## Appendix: Diffusion control and the nose of the vitrification curve

### Where the assumption enters

A resin cures at constant temperature $T$ from conversion $\alpha=0$. Its glass temperature $T_g(\alpha)$ rises from $T_{g0}$ to $T_{g\infty}$ at full cure. For $T_{g0}<T<T_{g\infty}$ it vitrifies at the conversion $\alpha_v$ defined by $T_g(\alpha_v)=T$. First-order kinetics, $d\alpha/dt=k_{\rm eff}(1-\alpha)$, gives the vitrification time

$$t_v=\int_0^{\alpha_v}\frac{d\alpha}{k_{\rm eff}\,(1-\alpha)}.\tag{1}$$

The assumption examined is that $k_{\rm eff}$ equals the chemical rate constant $k=Ae^{-E/RT}$ all the way to $\alpha_v$. It takes $k_{\rm eff}$ out of the integral, leaving $t_0=L/k$ with $L=-\ln(1-\alpha_v)$. Setting $d\ln t_0/dT=0$ gives the interior extrema:

$$\frac{d\alpha_v/dT}{(1-\alpha_v)L}=\frac{E}{RT^2}.\tag{2}$$

Take a linear law $T_g=T_{g0}+\alpha\Delta$, with $\Delta=T_{g\infty}-T_{g0}$, and write $x=T_{g\infty}-T$. Then $L=\ln(\Delta/x)$, and Eq. (2) becomes $xL=RT^2/E$. The curvature is

$$C=\frac{d^2\ln t_0}{dx^2}=\frac{L-1}{(xL)^2}+\frac{2E}{RT^3}.$$

A root with $L>1$ is therefore a local minimum of $t_0$. This is the nose, with coordinates $x_n$, $T_n$ and time $t_n$.

### Dropping the assumption

Let a diffusion step act in series with the reaction, with the assumed form

$$\frac1{k_{\rm eff}}=\frac1k+\tau\,e^{-[T-T_g(\alpha)]/w}.$$

The constant $\tau$ is the diffusion time at vitrification, and $w$ is the rise in $T_g$ that lengthens the diffusion time by a factor $e$. Substituting $y=(1-\alpha)\Delta$, so that $T-T_g=y-x$, turns Eq. (1) into

$$t_v=t_0+\tau g(x),\tag{3}$$

$$g=\int_x^{\Delta}\frac{e^{-(y-x)/w}}{y}\,dy=e^{x/w}\left[\mathrm E_1(x/w)-\mathrm E_1(\Delta/w)\right],$$

where $\mathrm E_1(z)=\int_z^\infty e^{-s}\,ds/s$. Since $1/y<1/x$ inside the integral, $0<g<w/x$. Hence $dg/dx=g/w-1/x$ is negative, and the delay $\tau g$ grows with cure temperature.

Near the nose $dt_0/dx\simeq t_nC\,(x-x_n)$. To first order in $\varepsilon=k(T_n)\tau$, the condition $dt_v/dx=0$ then moves the nose by

$$\delta T=-\frac{\varepsilon}{LC}\left(\frac1x-\frac gw\right),\qquad \frac{\delta t}{t_n}=\frac{\varepsilon g}{L},\tag{4}$$

with the right-hand sides evaluated at $x_n$. The displacement does not contribute to $\delta t$ at this order because $t_0$ is stationary there. Diffusion control thus moves the nose to a lower temperature and a longer time.

### Size for a flexible die attach

Consider a model adhesive with $T_{g\infty}$ = 330 K. The assumed parameters are $T_{g0}$ = 230 K, $E$ = 60 kJ/mol, $k$ = 0.01 s⁻¹ at 400 K, and $w$ = 3 K.

Equation (2) puts the nose at $T_n$ = 325.2 K, with $\alpha_v$ = 0.952 and $t_n$ = 1.93 × 10⁴ s. There $L$ = 3.03, $C$ = 0.00987 K⁻² and $g$ = 0.425, so that Eq. (4) gives $\delta T/\varepsilon$ = −2.18 K and $\delta t/(\varepsilon t_n)$ = 0.140.

The table compares Eq. (4) with the numerically located minimum of Eq. (3) for three assumed diffusion times.

| $\tau$ (s) | $\varepsilon$ | $\delta T$ (K), first order | $\delta T$ (K), numerical | $\delta t/t_n$ (%), first order | $\delta t/t_n$ (%), numerical |
|---|---|---|---|---|---|
| 100 | 0.0157 | −0.0342 | −0.0341 | 0.221 | 0.220 |
| 1000 | 0.157 | −0.342 | −0.327 | 2.21 | 2.15 |
| 10000 | 1.57 | −3.42 | −2.47 | 22.1 | 18.5 |

For the two shorter diffusion times, the model's nose lies less than half a kelvin below the root of Eq. (2). For the longest, $\varepsilon$ exceeds one, and the first-order formula overstates the magnitude of the temperature shift by 38%.

Compared with the chemically controlled time $t_0$, the vitrification time of Eq. (3) is longer at every cure temperature, as plotted for $\tau$ = 1000 s and 10000 s with $w$ = 3 K and the other parameters unchanged. Because the delay $\tau g$ grows toward $T_{g\infty}$, the minimum moves to the cold side, from 325.2 K without the diffusion step to 322.7 K for the longest diffusion time.

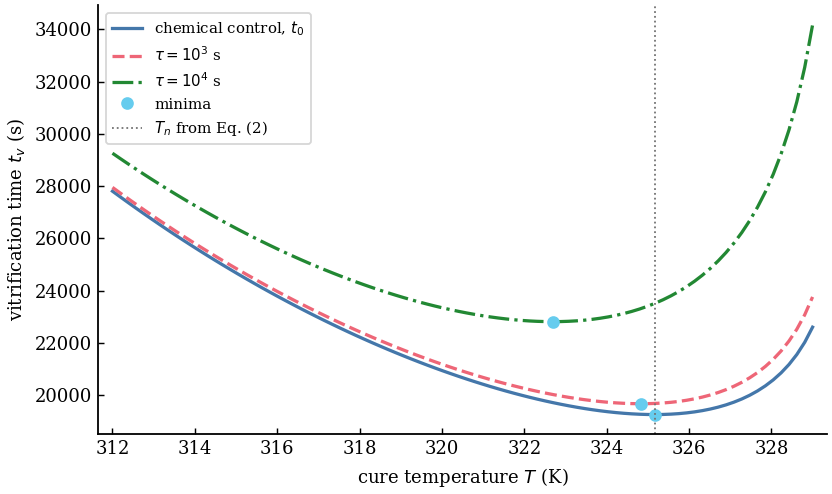

